\section{Contrast of a scattering mask: a misplaced membrane factor}

A scattering mask consists of a continuous membrane and a patterned layer, the scatterer, that covers part of it. An aperture in the back focal plane of the projection lens stops the electrons that the mask has deflected through more than an angle $a$, so that the covered regions are the darker ones in the image. The first calculation of the contrast given below is \emph{wrong}: it lets the transmission of the membrane, which is common to the bright and the dark regions, change the contrast. We refute its result by two tests, trace the error to one line, mend the derivation, and evaluate the error for a model of a tungsten scatterer on silicon nitride at 100~kV.

\subsection{Premises and conventions}

A parallel beam of electrons of one energy meets the mask at normal incidence. Intensity means current per unit area of the mask. The incident intensity is $I_0$, and the intensities that pass the aperture are referred back to the mask plane, so that the magnification of the lens does not appear. The aperture semi-angle $a$ is measured at the mask, from the beam axis.

Region 1 is bare membrane. Region 2 is membrane covered by a scatterer of thickness $t$, made of one kind of atom with number density $N$. If the two regions deliver the intensities $I_1$ and $I_2$ through the aperture, the contrast is defined as
\begin{equation}
C=\frac{I_1-I_2}{I_1+I_2}.
\label{eq:def}
\end{equation}
Dividing numerator and denominator by $\sqrt{I_1I_2}$ gives the equivalent form
\begin{equation}
C=\frac{\sqrt{I_1/I_2}-\sqrt{I_2/I_1}}{\sqrt{I_1/I_2}+\sqrt{I_2/I_1}}
=\tanh\left(\frac12\ln\frac{I_1}{I_2}\right),
\label{eq:ratio}
\end{equation}
which shows that the contrast is a function of the ratio $I_1/I_2$.

The model rests on four premises.
\begin{enumerate}
\item The atoms lie at random positions and scatter elastically and independently, so that probabilities add rather than amplitudes.
\item The intensity assigned to each region is determined by the column of material that the electron crosses there. Pattern edges and blurring by the lens are left out.
\item An electron deflected through more than $a$ in a collision is stopped, and rescattering into the aperture is neglected. An electron deflected through less than $a$ continues to be counted as axial: such deflections are not accumulated and do not lengthen its path.
\item The membrane has the same thickness $t_m$ and the same composition in both regions.
\end{enumerate}

By premise 3, the cross-section with which an atom of kind $j$ removes electrons from the image is its cross-section beyond the aperture angle,
\begin{equation}
S_j=\int_a^{\pi}\frac{d\sigma_j}{d\Omega}\,2\pi\sin\theta\,d\theta .
\label{eq:Sdef}
\end{equation}
A slice of thickness $dz$ contains $N_j\,dz$ such atoms per unit area. By premise 1 it removes the fraction $\sum_j N_jS_j\,dz$ of the electrons that are still counted as axial. Their intensity therefore obeys
\begin{equation}
\frac{dI}{dz}=-\kappa(z)\,I,\qquad \kappa(z)=\sum_j N_j(z)\,S_j ,
\label{eq:ode}
\end{equation}
and behind a column of total thickness $d$ it is
\begin{equation}
I=I_0\exp\left(-\int_0^d\kappa(z)\,dz\right).
\label{eq:atten}
\end{equation}
We write $S$ without an index for the atoms of the scatterer, and denote the contributions of the two layers to the exponent by
\begin{equation}
\tau=NtS,\qquad \mu=t_m\sum_{j\ \mathrm{in\ membrane}}N_jS_j .
\label{eq:exponents}
\end{equation}
The transmission of the membrane into the aperture is $T=e^{-\mu}$. A membrane that scatters has $\mu>0$ and $T<1$.

\subsection{The wrong attempt}

The attempt argues as follows. An electron that arrives in the dark part of the image has crossed both the membrane and the scatterer. Both layers deflect electrons beyond the aperture, and their exponents add in Eq.~\eqref{eq:atten}, so the attempt starts from
\begin{equation}
I_2=I_0\,e^{-(\mu+\tau)} .
\label{eq:try1}
\end{equation}
It then takes region 1, which carries no scatterer, to be the open part of the mask, and assigns to it the full beam:
\begin{equation}
I_1=I_0 .
\label{eq:try2}
\end{equation}
With these two lines the logarithm of the intensity ratio is $\tau+\mu$, and Eq.~\eqref{eq:ratio} yields
\begin{equation}
C_{\mathrm w}=\frac{1-e^{-(\tau+\mu)}}{1+e^{-(\tau+\mu)}}
=\tanh\frac{\tau+\mu}{2}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The subscript w marks the results of the attempt throughout.

Two design rules, both wrong, follow from Eq.~\eqref{eq:wrong}. The first comes from the derivative
\begin{equation}
\frac{\partial C_{\mathrm w}}{\partial\mu}=\frac{1-C_{\mathrm w}^2}{2}>0 ,
\label{eq:wrongslope}
\end{equation}
according to which a thicker membrane would improve the contrast. The second comes from solving Eq.~\eqref{eq:wrong} for the scatterer thickness that reaches a target contrast $C_*$, with $0<C_*<1$:
\begin{equation}
t_{\mathrm w}=\frac{1}{NS}\left(\ln\frac{1+C_*}{1-C_*}-\mu\right)
\qquad\text{(wrong)}.
\label{eq:twrong}
\end{equation}
According to this rule the membrane would do part of the work of the scatterer, and the scatterer could be made correspondingly thinner.

\subsection{The symptom}

Equation~\eqref{eq:wrong} is dimensionless, lies between 0 and 1, increases with $t$, and tends to 1 for a thick scatterer. None of these checks exposes it. The error shows when the scatterer is taken away. At $t=0$ the two regions are the same bare membrane, the mask carries no pattern, and $I_1=I_2$. The definition \eqref{eq:def} then requires $C=0$. The attempt gives instead
\begin{equation}
C_{\mathrm w}\big|_{t=0}=\tanh\frac{\mu}{2}=\frac{1-T}{1+T}\equiv b ,
\label{eq:b}
\end{equation}
and $b$ is positive whenever $T<1$. The attempt thus predicts an image of a pattern that does not exist. For the model mask evaluated at the end of this section the spurious contrast is $b=0.595$. The same defect appears in Eq.~\eqref{eq:twrong}, which returns a negative thickness for every target $C_*<b$.

A second test uses a mask with any value of $t$. Let the membrane face the source. By premise 3, the electrons that leave it and are still counted form an axial beam, and by premise 4 this beam has the same intensity $I_0T$ over both regions. The arrangement can therefore be described in two ways: as a scatterer on a membrane under the illumination $I_0$, or as a scatterer without a membrane under the illumination $I_0T$. In the first description the attempt gives $\tanh[(\tau+\mu)/2]$. In the second description we put $\mu=0$ and replace $I_0$ by $I_0T$ in Eqs.~\eqref{eq:try1} and \eqref{eq:try2}, and the same attempt gives $\tanh(\tau/2)$. It assigns two different contrasts to one arrangement, depending on whether the membrane is counted as part of the mask or as part of the illumination.

\subsection{The faulty line}

The first test locates the error. At $t=0$, Eq.~\eqref{eq:try1} gives $I_2=I_0e^{-\mu}$, which is what Eq.~\eqref{eq:atten} requires for a bare membrane. Equation~\eqref{eq:try2} gives $I_1=I_0$ for the same bare membrane, in conflict with Eq.~\eqref{eq:atten}. The faulty line is therefore Eq.~\eqref{eq:try2}. Region 1 is free of scatterer, but the membrane extends across it, and the aperture stops the fraction $1-T$ of the electrons incident there.

The factor $T$ belongs to both intensities, and the attempt has attached it to one of them. To see what the attempt has actually calculated, suspend premise 4 for a moment and let the membrane have the exponent $\mu_1$ in region 1 and $\mu_2$ in region 2. Equations~\eqref{eq:atten} and \eqref{eq:ratio} then give
\begin{equation}
\frac{I_1}{I_2}=\frac{I_0\,e^{-\mu_1}}{I_0\,e^{-\mu_2-\tau}},\qquad
C=\tanh\frac{\tau+\mu_2-\mu_1}{2}.
\label{eq:general}
\end{equation}
The membrane enters through the difference $\mu_2-\mu_1$. Equation~\eqref{eq:wrong} is the case $\mu_1=0$, $\mu_2=\mu$. It is the contrast of a different mask, in which the membrane has been removed from region 1. Such a mask retains a pattern of holes when the scatterer is taken away, and $b$ is the contrast of that pattern.

\subsection{The mended derivation}

We restore premise 4 and apply Eq.~\eqref{eq:atten} to each region, with the same incident intensity and with every layer that the electrons cross. The integral of $\kappa$ is $\mu$ in region 1 and $\mu+\tau$ in region 2, whichever layer faces the source. Hence
\begin{equation}
I_1=I_0T,\qquad I_2=I_0T\,e^{-\tau}.
\label{eq:mended}
\end{equation}
The factor $I_0T$ multiplies both the difference and the sum of the intensities, and it cancels:
\begin{equation}
C=\frac{I_0T\,(1-e^{-\tau})}{I_0T\,(1+e^{-\tau})}
=\frac{e^{\tau/2}-e^{-\tau/2}}{e^{\tau/2}+e^{-\tau/2}} .
\label{eq:cancel}
\end{equation}
With $\tau=NtS$ the result is
\begin{equation}
\boxed{\;C=\tanh\frac{NtS}{2}\;}
\label{eq:right}
\end{equation}
It holds under premises 1 to 4 for any differential cross-section with finite $S$ and for any membrane with $T>0$. The beam energy and the aperture angle enter through $S$. The thickness and composition of the membrane do not enter.

Equation~\eqref{eq:right} does not require that an electron collide at most once. Let the scatterer atoms have a finite total cross-section $\sigma$. By premise 1, the number $n$ of collisions along a straight path through the scatterer has a Poisson distribution with mean $\nu=Nt\sigma$. Each collision deflects the electron beyond $a$ with probability $p=S/\sigma$. By premise 3 the electron passes the aperture if none of its collisions does so, and the probability of this is
\begin{equation}
\sum_{n=0}^{\infty}e^{-\nu}\frac{\nu^n}{n!}\,(1-p)^n=e^{-\nu p}=e^{-NtS}.
\label{eq:poisson}
\end{equation}
Collisions in the membrane are independent of those in the scatterer, so the probability of surviving both layers is the product $Te^{-\tau}$, as in Eq.~\eqref{eq:mended}.

The mended result passes both tests. It vanishes at $t=0$, and it is unchanged when the membrane is counted as part of the illumination, because it contains neither $I_0$ nor $T$. The second test also excludes the expression $T\tanh(\tau/2)$, which results if $T$ is kept in the numerator of Eq.~\eqref{eq:cancel} and dropped from the denominator. That expression vanishes at $t=0$, but it again takes different values in the two descriptions of one arrangement.

For a thin scatterer, expansion of Eq.~\eqref{eq:right} gives $C=\tau/2-\tau^3/24+O(\tau^5)$, so the contrast starts linearly in $t$. For any thickness the shortfall from full contrast is
\begin{equation}
1-C=\frac{2}{e^{\tau}+1}.
\label{eq:shortfall}
\end{equation}
In terms of the attenuation length $\ell=1/(NS)$ of the scatterer, the thickness that reaches a target contrast $C_*$ is
\begin{equation}
t_*=\ell\,\ln\frac{1+C_*}{1-C_*}.
\label{eq:tright}
\end{equation}

The membrane does affect the exposure. A prescribed charge per unit area $Q$ in the bright region, referred to the mask plane, is delivered in the time $Q/I_1=Q/(I_0T)$. At fixed illumination, a thicker membrane therefore lengthens the exposure in proportion to $e^{\mu}$ and leaves the contrast unchanged. This replaces the rule drawn from Eq.~\eqref{eq:wrongslope}.

\subsection{The error in closed form}

The addition theorem for the hyperbolic tangent expresses the wrong contrast through the correct one and the spurious contrast $b$ of Eq.~\eqref{eq:b}:
\begin{equation}
C_{\mathrm w}=\frac{C+b}{1+bC},\qquad
\Delta C\equiv C_{\mathrm w}-C=\frac{b\,(1-C^2)}{1+bC}.
\label{eq:error}
\end{equation}
For $b>0$ and $0\le C<1$ the error is positive, so the attempt overestimates the contrast at every finite scatterer thickness. For a fixed membrane,
\begin{equation}
\frac{\partial\,\Delta C}{\partial C}=-\frac{b\,(2C+b+bC^2)}{(1+bC)^2}<0 .
\label{eq:errorslope}
\end{equation}
The error is thus largest at $t=0$, where it equals $b$, and it falls steadily to zero as the scatterer thickens.

The decrease of $\Delta C$ comes from the saturation of the hyperbolic tangent, and the error in the intensity ratio does not share it. The background in the dark region, relative to the bright one, is $I_2/I_1=e^{-\tau}$, whereas the attempt gives $Te^{-\tau}$. It underestimates this background by the factor $1/T$ at every thickness. Correspondingly, Eq.~\eqref{eq:shortfall} and its counterpart with $\tau+\mu$ in place of $\tau$ give
\begin{equation}
\frac{1-C}{1-C_{\mathrm w}}=\frac{e^{\tau+\mu}+1}{e^{\tau}+1}
\;\longrightarrow\;\frac1T\qquad(\tau\to\infty).
\label{eq:residual}
\end{equation}

The error in the design thickness follows by subtracting Eq.~\eqref{eq:twrong} from Eq.~\eqref{eq:tright}:
\begin{equation}
t_*-t_{\mathrm w}=\mu\ell ,
\label{eq:deficit}
\end{equation}
which is independent of the target. It is the thickness of scatterer that has the same transmission as the membrane. For $C_*>b$ the thickness $t_{\mathrm w}$ is positive, and a mask built to it has, by Eq.~\eqref{eq:right}, the contrast
\begin{equation}
C_{\mathrm{built}}=\tanh\frac{t_{\mathrm w}}{2\ell}=\frac{C_*-b}{1-bC_*}.
\label{eq:built}
\end{equation}

\subsection{Size of the error for tungsten on silicon nitride}

To obtain numbers we need the cross-sections. We assume a model atom of atomic number $Z$ in which the electron has the screened Coulomb energy
\begin{equation}
V(r)=-\frac{Ze^2}{4\pi\varepsilon_0r}\,\exp(-r/R),\qquad R=a_0Z^{-1/3},
\label{eq:potential}
\end{equation}
where $e$ is the elementary charge, $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ is the Bohr radius, and the form of the screening radius $R$ is part of the assumption. We treat the scattering in the first Born approximation, without spin and with a fixed atom, using the relativistic mass $\gamma m_e$ and wave number $k$ of an electron accelerated through the voltage $U$:
\begin{equation}
\gamma=1+\frac{eU}{m_ec^2},\qquad k=\frac{m_ec}{\hbar}\sqrt{\gamma^2-1}.
\label{eq:kinematics}
\end{equation}
A deflection through $\theta$ transfers the wave number $q=2k\sin(\theta/2)$. The Born amplitude is
\begin{equation}
f(q)=-\frac{2\gamma m_e}{\hbar^2q}\int_0^\infty rV(r)\sin(qr)\,dr
=\frac{2\gamma Z}{a_0\,(q^2+R^{-2})},
\label{eq:born}
\end{equation}
and $d\sigma/d\Omega=f^2$. Since $\sin\theta\,d\theta=q\,dq/k^2$, the integral \eqref{eq:Sdef} runs from $q_a=2k\sin(a/2)$ to $2k$ and gives
\begin{equation}
S=\frac{4\pi\gamma^2Z^2}{a_0^2k^2}
\left(\frac{1}{q_a^2+R^{-2}}-\frac{1}{4k^2+R^{-2}}\right).
\label{eq:Sq}
\end{equation}
With the screening parameter $\eta=1/(2kR)$ this becomes
\begin{equation}
S=\frac{\pi\gamma^2Z^2}{a_0^2k^4}\,
\frac{\cos^2(a/2)}{\left[\sin^2(a/2)+\eta^2\right](1+\eta^2)} .
\label{eq:Smodel}
\end{equation}

At $U=100$~kV we have $\gamma=1.196$ and $k=1.697$~pm$^{-1}$. For an aperture semi-angle $a=0.002$~rad, the model atoms with the atomic numbers of tungsten, silicon and nitrogen have the following parameters.

\begin{center}
\begin{tabular}{lcccc}
\hline
Model atom & $Z$ & $R$ (pm) & $\eta$ & $S$ (pm$^2$) \\
\hline
W & 74 & 12.6 & 0.0234 & 1932 \\
Si & 14 & 22.0 & 0.0134 & 209 \\
N & 7 & 27.7 & 0.0106 & 82.7 \\
\hline
\end{tabular}
\end{center}

The scatterer has the thickness $t=20$~nm and an assumed atom density $N=60$~nm$^{-3}$. The membrane has the thickness $t_m=100$~nm, the composition $\mathrm{Si_3N_4}$, and an assumed total atom density $N_m=100$~nm$^{-3}$. All the numbers that follow rest on these densities and on the assumed model atom; they are results for the model mask and not measured properties of the two materials.

The attenuation length of the scatterer is $\ell=8.62$~nm, and the two exponents are
\begin{equation}
\tau=\frac{t}{\ell}=2.32,\qquad
\mu=N_mt_m\left(\frac37S_{\mathrm{Si}}+\frac47S_{\mathrm N}\right)=1.37.
\label{eq:numbers}
\end{equation}
The membrane transmits the fraction $T=0.254$ into the aperture. Equations~\eqref{eq:right} and \eqref{eq:wrong} give
\begin{equation}
C=0.821,\qquad C_{\mathrm w}=0.951\quad\text{(wrong)}.
\label{eq:compare}
\end{equation}
The attempt overestimates the contrast by $\Delta C=0.130$, which is 15.9 per cent of the correct value. It puts the background in the dark region at 2.50 per cent of the bright level, whereas the correct figure is 9.84 per cent. The ratio of these two figures is $1/T=3.93$, and the exposure time is longer by the same factor than Eq.~\eqref{eq:try2} predicts.

Halving the membrane thickness would move the wrong contrast to 0.905, and doubling it would move it to 0.987. The correct contrast is 0.821 in both cases. With the membrane kept at 100~nm and the scatterer thickness varied, the comparison runs as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (nm) & $\tau$ & $C$ & $C_{\mathrm w}$ (wrong) & $\Delta C$ \\
\hline
0 & 0 & 0 & 0.595 & 0.595 \\
5 & 0.58 & 0.282 & 0.751 & 0.469 \\
10 & 1.16 & 0.522 & 0.852 & 0.330 \\
20 & 2.32 & 0.821 & 0.951 & 0.130 \\
40 & 4.64 & 0.981 & 0.995 & 0.014 \\
\hline
\end{tabular}
\end{center}

The first row is the symptom, and the last column decreases as Eq.~\eqref{eq:errorslope} requires.

Finally, let the target be $C_*=0.9$. By Eq.~\eqref{eq:compare}, the attempt accepts the mask with 20~nm of scatterer, although that mask falls short of the target. The required thickness is $t_*=25.4$~nm by Eq.~\eqref{eq:tright}, while the wrong rule \eqref{eq:twrong} asks for $t_{\mathrm w}=13.6$~nm. The deficit is $\mu\ell=11.8$~nm, or 46.5 per cent of the required thickness. By Eq.~\eqref{eq:built}, a model mask built to the wrong thickness has a contrast of 0.657 in place of the intended 0.9.

The contrast of the model mask is plotted against the scatterer thickness $t$, according to the correct Eq.~\eqref{eq:right} and the wrong Eq.~\eqref{eq:wrong}, for $t_m=100$~nm, $U=100$~kV and $a=0.002$~rad. The correct curve starts from zero and the wrong one from $b=0.595$, and their difference $\Delta C$ falls steadily as both saturate. The wrong curve is the correct one shifted toward smaller thickness by $\mu\ell=11.8$~nm, so it reaches the target $C_*=0.9$ at $t_{\mathrm w}$ instead of $t_*$.

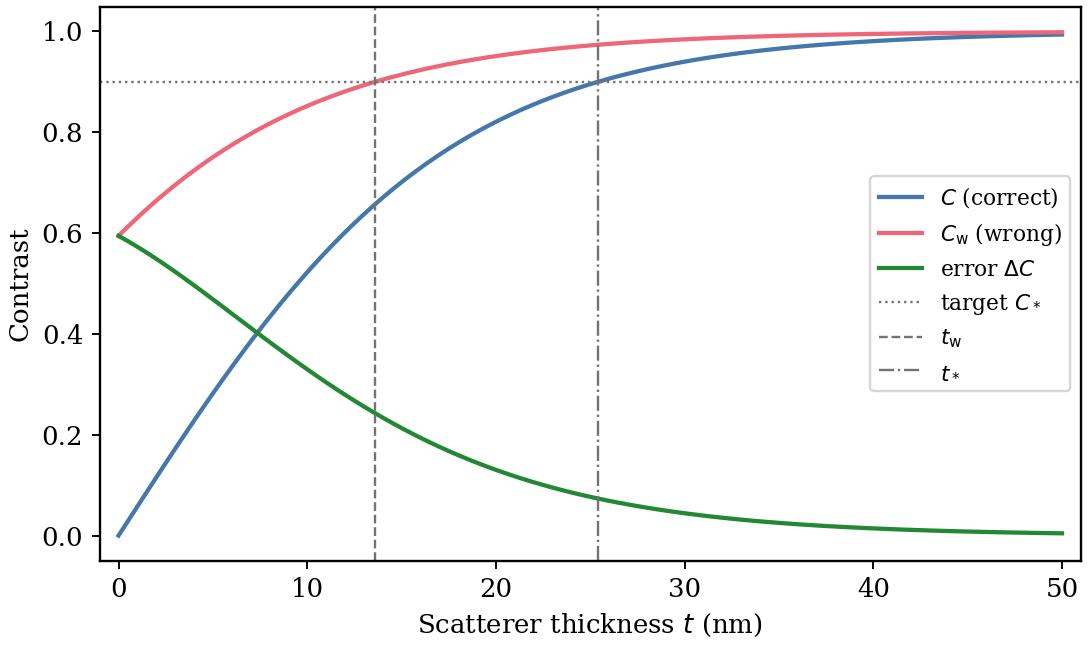

